\section*{Meeting of acid and alkaline fronts between biased conductors}

\subsection*{Model and conventions}

A liquid film spans the gap between an anode at $x=0$ and a cathode at $x=L$. From $t=0$ the anode injects H$^+$ and the cathode OH$^-$, while a constant voltage $V$ drops across the film. Voltages across the electrode interfaces are not part of $V$. The premises are:
\begin{itemize}
\item Transport is one-dimensional, at temperature $T$, without flow. The mobilities $u_i$ (drift speed per unit field) are positive constants.
\item The film is unbuffered: H$^+$ and OH$^-$ react with each other and with nothing else. Both start at zero concentration, and no metal dissolves.
\item The film is electrically neutral and starts with a uniform inert salt, whose cation and anion carry the indices $+$ and $-$.
\end{itemize}
Concentrations $c_i$ are magnitudes of charge per volume. Initially $c_+=c_-=c_0$, so the conductivity $\sigma=\sum_i u_ic_i$ starts at $\sigma_0=(u_++u_-)c_0$. Until the fronts meet, an ion of charge number $z_i$ in the field $E$ obeys the Nernst--Planck equation with the Einstein relation,
\begin{equation}\label{eq:np}
\partial_t c_i+\mathrm{sgn}(z_i)\,u_i\,\partial_x(c_iE)=D_i\,\partial_x^2c_i,
\qquad D_i=\frac{u_iV_T}{|z_i|},\qquad V_T=\frac{k_BT}{e}.
\end{equation}
Neutrality makes the current density $j$ independent of $x$. Protons carry a constant fraction $\delta_{\mathrm H}$ of it at the anode end, hydroxide carries $\delta_{\mathrm{OH}}$ at the cathode end, and salt ions carry the rest. \emph{Excess salt} means $\delta_{\mathrm H},\delta_{\mathrm{OH}}\to0$, with the salt cation and anion sharing the current at both ends in their bulk ratio $u_+:u_-$; the salt then stays uniform and $E=V/L$.

\subsection*{Reference limit: migration in a uniform field}

With excess salt and no diffusion, Eq.~(\ref{eq:np}) translates each profile at the speed $u_iV/L$. The acid front lies at $u_{\mathrm H}Vt/L$ and the alkaline front at $L-u_{\mathrm{OH}}Vt/L$. Equating the two gives the meeting point and time,
\begin{equation}\label{eq:ref}
x_0=L\,\frac{u_{\mathrm H}}{u_{\mathrm H}+u_{\mathrm{OH}}},
\qquad
t_0=\frac{L^2}{(u_{\mathrm H}+u_{\mathrm{OH}})V}.
\end{equation}

\subsection*{Dimensional analysis}

Set $\xi=x/L$, $\theta=t/t_0$, $p=x_0/L$ and $q=1-p$. In a uniform field Eq.~(\ref{eq:np}) becomes
\begin{equation}\label{eq:scaled}
\partial_\theta c_{\mathrm H}+p\,\partial_\xi c_{\mathrm H}=\frac{p}{\mathrm{Pe}}\,\partial_\xi^2c_{\mathrm H},
\qquad
\partial_\theta c_{\mathrm{OH}}-q\,\partial_\xi c_{\mathrm{OH}}=\frac{q}{\mathrm{Pe}}\,\partial_\xi^2c_{\mathrm{OH}},
\end{equation}
with the P\'eclet number $\mathrm{Pe}=V/V_T$.

Multiplying all concentrations and $j$ by one factor leaves Eq.~(\ref{eq:np}) and the current fractions unchanged, so $c_0$ drops out. For given charge numbers and given constant shares of the two salt ions in the salt current at each end, the general meeting point $x_m/L$ and time $t_m/t_0$ are therefore functions of $p$, $\mathrm{Pe}$, $\delta_{\mathrm H}$, $\delta_{\mathrm{OH}}$, $u_+/u_{\mathrm H}$ and $u_-/u_{\mathrm{OH}}$. With these shares, these groups and $V$ held fixed, $x_m$ scales as $L$ and $t_m$ as $L^2$.

\subsection*{Mobility ratio}

With $r=u_{\mathrm H}/u_{\mathrm{OH}}$ we have $p=r/(1+r)$. Expanding Eq.~(\ref{eq:ref}) as a geometric series gives
\begin{equation}
\begin{aligned}
r\ll1:&\quad \frac{x_0}{L}=r-r^2+\dots, & t_0&=\frac{L^2}{u_{\mathrm{OH}}V}\,(1-r+\dots),\\
r\gg1:&\quad \frac{x_0}{L}=1-\frac1r+\dots, & t_0&=\frac{L^2}{u_{\mathrm H}V}\Bigl(1-\frac1r+\dots\Bigr).
\end{aligned}
\end{equation}
The faster ion sets the time, and the fronts meet near the electrode that emits the slower one. The crossover is $r=1$, with a meeting at midgap.

\subsection*{P\'eclet number}

Keep the uniform field and restore diffusion. The position of a diffuse front needs a convention. In an unbounded film, a proton packet released at $\xi=0$ solves Eq.~(\ref{eq:scaled}) as a Gaussian of mean $p\theta$ and variance $2p\theta/\mathrm{Pe}$. We define the front to lie one standard deviation ahead of this mean, and treat hydroxide likewise from the cathode. Choosing $n$ standard deviations would replace $\mathrm{Pe}$ by $\mathrm{Pe}/n^2$.

The two distances add up to the gap when
\begin{equation}\label{eq:gap}
\theta_m+b\sqrt{\theta_m}=1,
\qquad b=(\sqrt p+\sqrt q)\sqrt{\frac{2}{\mathrm{Pe}}}.
\end{equation}
The first term is the share of the gap closed by drift, and the second is the share closed by spreading. Protons supply the fraction $p$ of the first and $s=\sqrt p/(\sqrt p+\sqrt q)$ of the second. Hence
\begin{equation}\label{eq:diff}
\frac{t_m}{t_0}=\theta_m=\frac14\Bigl(\sqrt{b^2+4}-b\Bigr)^2,
\qquad
\frac{x_m}{L}=s+(p-s)\,\theta_m .
\end{equation}
For large $\mathrm{Pe}$, expansion in $b$ gives
\begin{equation}
\frac{t_m}{t_0}=1-b+\frac{b^2}{2}+\dots,
\qquad
\frac{x_m}{L}=p-(p-s)\,b+\dots,
\end{equation}
so Eq.~(\ref{eq:ref}) is approached as $V^{-1/2}$. For small $\mathrm{Pe}$, expansion in $1/b$ gives
\begin{equation}
t_m=t_D\Bigl(1-\frac{2}{b^2}+\dots\Bigr),
\qquad
\frac{x_m}{L}=s+\frac{p-s}{b^2}+\dots,
\qquad
t_D=\frac{t_0}{b^2}=\frac{L^2}{2\bigl(\sqrt{D_{\mathrm H}}+\sqrt{D_{\mathrm{OH}}}\bigr)^2}.
\end{equation}
The limiting time $t_D$ is independent of $V$, and the gap divides in the ratio $\sqrt r$ instead of $r$.

We place the crossover where drift closes half the gap. Equation~(\ref{eq:gap}) then gives $b^2=1/2$, or
\begin{equation}
\mathrm{Pe}_c=4\bigl(1+2\sqrt{pq}\bigr).
\end{equation}
The crossover voltage $\mathrm{Pe}_cV_T$ lies between $4V_T$ and $8V_T$ and does not depend on $L$.

\subsection*{Current fractions}

Now drop diffusion and allow finite fractions, with $u_{\mathrm H}>u_+$ and $u_{\mathrm{OH}}>u_-$. Divide Eq.~(\ref{eq:np}) by $u_i$ and sum over the ions. Neutrality cancels the drift terms, so $\sum_ic_i/u_i$ keeps its initial value at each point (the Kohlrausch relation). In the acid zone $c_-=c_{\mathrm H}+c_+$, and eliminating both salt concentrations gives
\begin{equation}
\sigma=\sigma_0(1+a_{\mathrm H}y),\qquad
y=\frac{u_{\mathrm H}c_{\mathrm H}}{\sigma_0},\qquad
a_{\mathrm H}=\Bigl(1+\frac{u_-}{u_{\mathrm H}}\Bigr)\Bigl(1-\frac{u_+}{u_{\mathrm H}}\Bigr)>0 .
\end{equation}
Let $E_0=j/\sigma_0$ be the field in the untouched salt, and $\Phi=\int_0^tE_0\,dt'$. Then $E=E_0/(1+a_{\mathrm H}y)$, protons carry the current fraction $y/(1+a_{\mathrm H}y)$, and
\begin{equation}
\partial_\Phi y+u_{\mathrm H}\,\partial_x\frac{y}{1+a_{\mathrm H}y}=0 .
\end{equation}
Each value of $y$ travels with $dx/d\Phi=u_{\mathrm H}/(1+a_{\mathrm H}y)^2$. The front is the leading edge $y=0$, at $x_{\mathrm H}=u_{\mathrm H}\Phi$, and larger values lag behind it in a fan. At the anode $E/E_0$ equals $w_{\mathrm H}=1-a_{\mathrm H}\delta_{\mathrm H}$, so
\begin{equation}\label{eq:fan}
\frac{E}{E_0}=
\begin{cases}
w_{\mathrm H}, & 0<x<w_{\mathrm H}^2x_{\mathrm H},\\
\sqrt{x/x_{\mathrm H}}, & w_{\mathrm H}^2x_{\mathrm H}<x<x_{\mathrm H}.
\end{cases}
\end{equation}
The alkaline zone follows by exchanging H with OH and $+$ with $-$, and measuring from the cathode. Both edges advance into the same field $E_0$. They meet at $\Phi=L/(u_{\mathrm H}+u_{\mathrm{OH}})$, so $x_m=x_0$ whatever the current fractions.

Integrating Eq.~(\ref{eq:fan}) gives the voltage $E_0x_{\mathrm H}(2+w_{\mathrm H}^3)/3$ across the acid zone. The acid, untouched and alkaline zones add up to
\begin{equation}
V=(L-K\Phi)\frac{d\Phi}{dt},\qquad
K=\frac{u_{\mathrm H}(1-w_{\mathrm H}^3)+u_{\mathrm{OH}}(1-w_{\mathrm{OH}}^3)}{3}.
\end{equation}
Thus $Vt=L\Phi-K\Phi^2/2$, and at the meeting
\begin{equation}\label{eq:load}
\frac{t_m}{t_0}=1-\frac{p\,(1-w_{\mathrm H}^3)+q\,(1-w_{\mathrm{OH}}^3)}{6}.
\end{equation}
For small fractions $1-w^3\simeq3a\delta$ in each zone, and
\begin{equation}
\frac{t_m}{t_0}=1-\frac{p\,a_{\mathrm H}\delta_{\mathrm H}+q\,a_{\mathrm{OH}}\delta_{\mathrm{OH}}}{2}+\dots
\end{equation}
We place the crossover at $\delta=1/(3a)$, where $3a\delta$ reaches 1, the upper bound of $1-w^3$.

The fractions are largest for \emph{blocking} electrodes, which release no salt ions. Arriving salt ions then collect, neutralised by injected ions, in layers that we count as part of the interfaces. With $c_+=0$ at the anode end and $c_-=0$ at the cathode end,
\begin{equation}\label{eq:block}
\delta_{\mathrm H}=\frac{u_{\mathrm H}}{u_{\mathrm H}+u_-},\quad
\delta_{\mathrm{OH}}=\frac{u_{\mathrm{OH}}}{u_{\mathrm{OH}}+u_+},\quad
w_{\mathrm H}=\frac{u_+}{u_{\mathrm H}},\quad
w_{\mathrm{OH}}=\frac{u_-}{u_{\mathrm{OH}}}.
\end{equation}
These values do not contain $c_0$: between blocking electrodes, added salt raises the current in proportion and does not restore a uniform field. Since $0<w\le1$, Eq.~(\ref{eq:load}) still confines $t_m/t_0$ between $5/6$ and 1. Its excess over $5/6$ is $(p\,w_{\mathrm H}^3+q\,w_{\mathrm{OH}}^3)/6$.

\subsection*{Copper traces under a sodium sulfate film}

The traces are 500~$\mu$m apart at 5~V. We assume that the whole bias drops across the film, that the copper does not dissolve, and that sodium and sulfate are inert. The assumed temperature is 300~K. The assumed mobilities, in mm$^2$/(V\,s), are 0.36 for H$^+$, 0.20 for OH$^-$, 0.05 for sodium and 0.08 for sulfate. All results below belong to this model film.

The mean field is 10~V/mm, and the groups are $r$ = 1.80, $p$ = 0.643, $\mathrm{Pe}$ = 193 and $b$ = 0.142. Each correction in the table is applied separately.

\begin{center}
\begin{tabular}{lcc}
\hline
Case & $x_m$ ($\mu$m) & $t_m$ (ms)\\
\hline
Uniform field, no diffusion, Eq.~(\ref{eq:ref}) & 321 & 89.3\\
Uniform field with diffusion, Eq.~(\ref{eq:diff}) & 317 & 77.5\\
Blocking electrodes, no diffusion, Eqs.~(\ref{eq:load}), (\ref{eq:block}) & 321 & 74.8\\
\hline
\end{tabular}
\end{center}

The bias exceeds the crossover voltage of 0.203~V, so migration closes most of the gap. Diffusion shortens the time by 13\,\% and moves the meeting point 4.6~$\mu$m toward the anode. As $V\to0$, the time would rise to 4.41~s and the meeting point would move to 286~$\mu$m.

The meeting time $t_m$ of Eq.~(\ref{eq:diff}) is plotted against the voltage for a uniform field, with the gap of 500~$\mu$m, the temperature of 300~K and the mobilities held fixed. It levels off at $t_D$ at low voltage and approaches the drift time $t_0\propto1/V$ at high voltage, staying below both limits. At the marked crossover of 0.203~V it equals half of $t_0$.

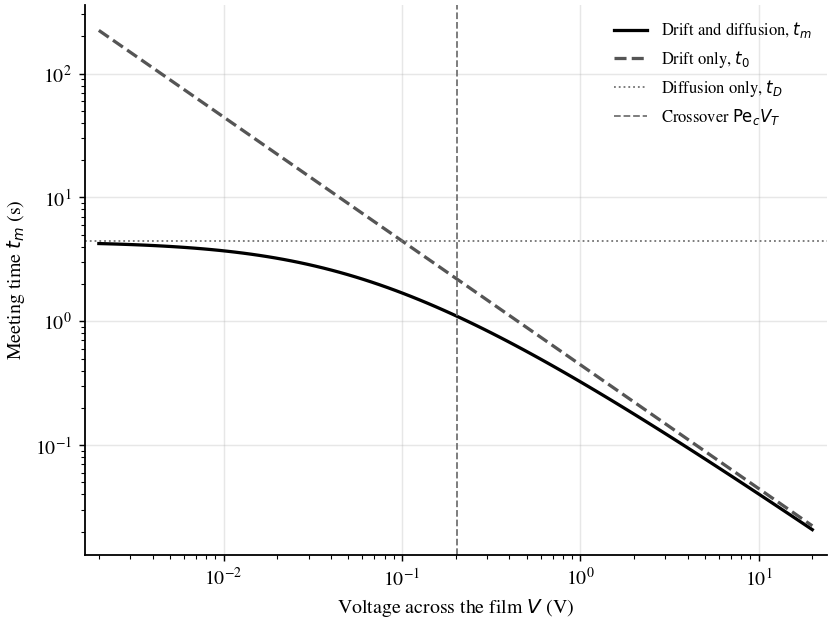

Blocking electrodes give $\delta_{\mathrm H}$ = 0.82 and $\delta_{\mathrm{OH}}$ = 0.80, above their crossovers of 0.32 and 0.44. The resulting nonuniform field shortens the time by 16\,\% and leaves the meeting point at 321~$\mu$m from the anode.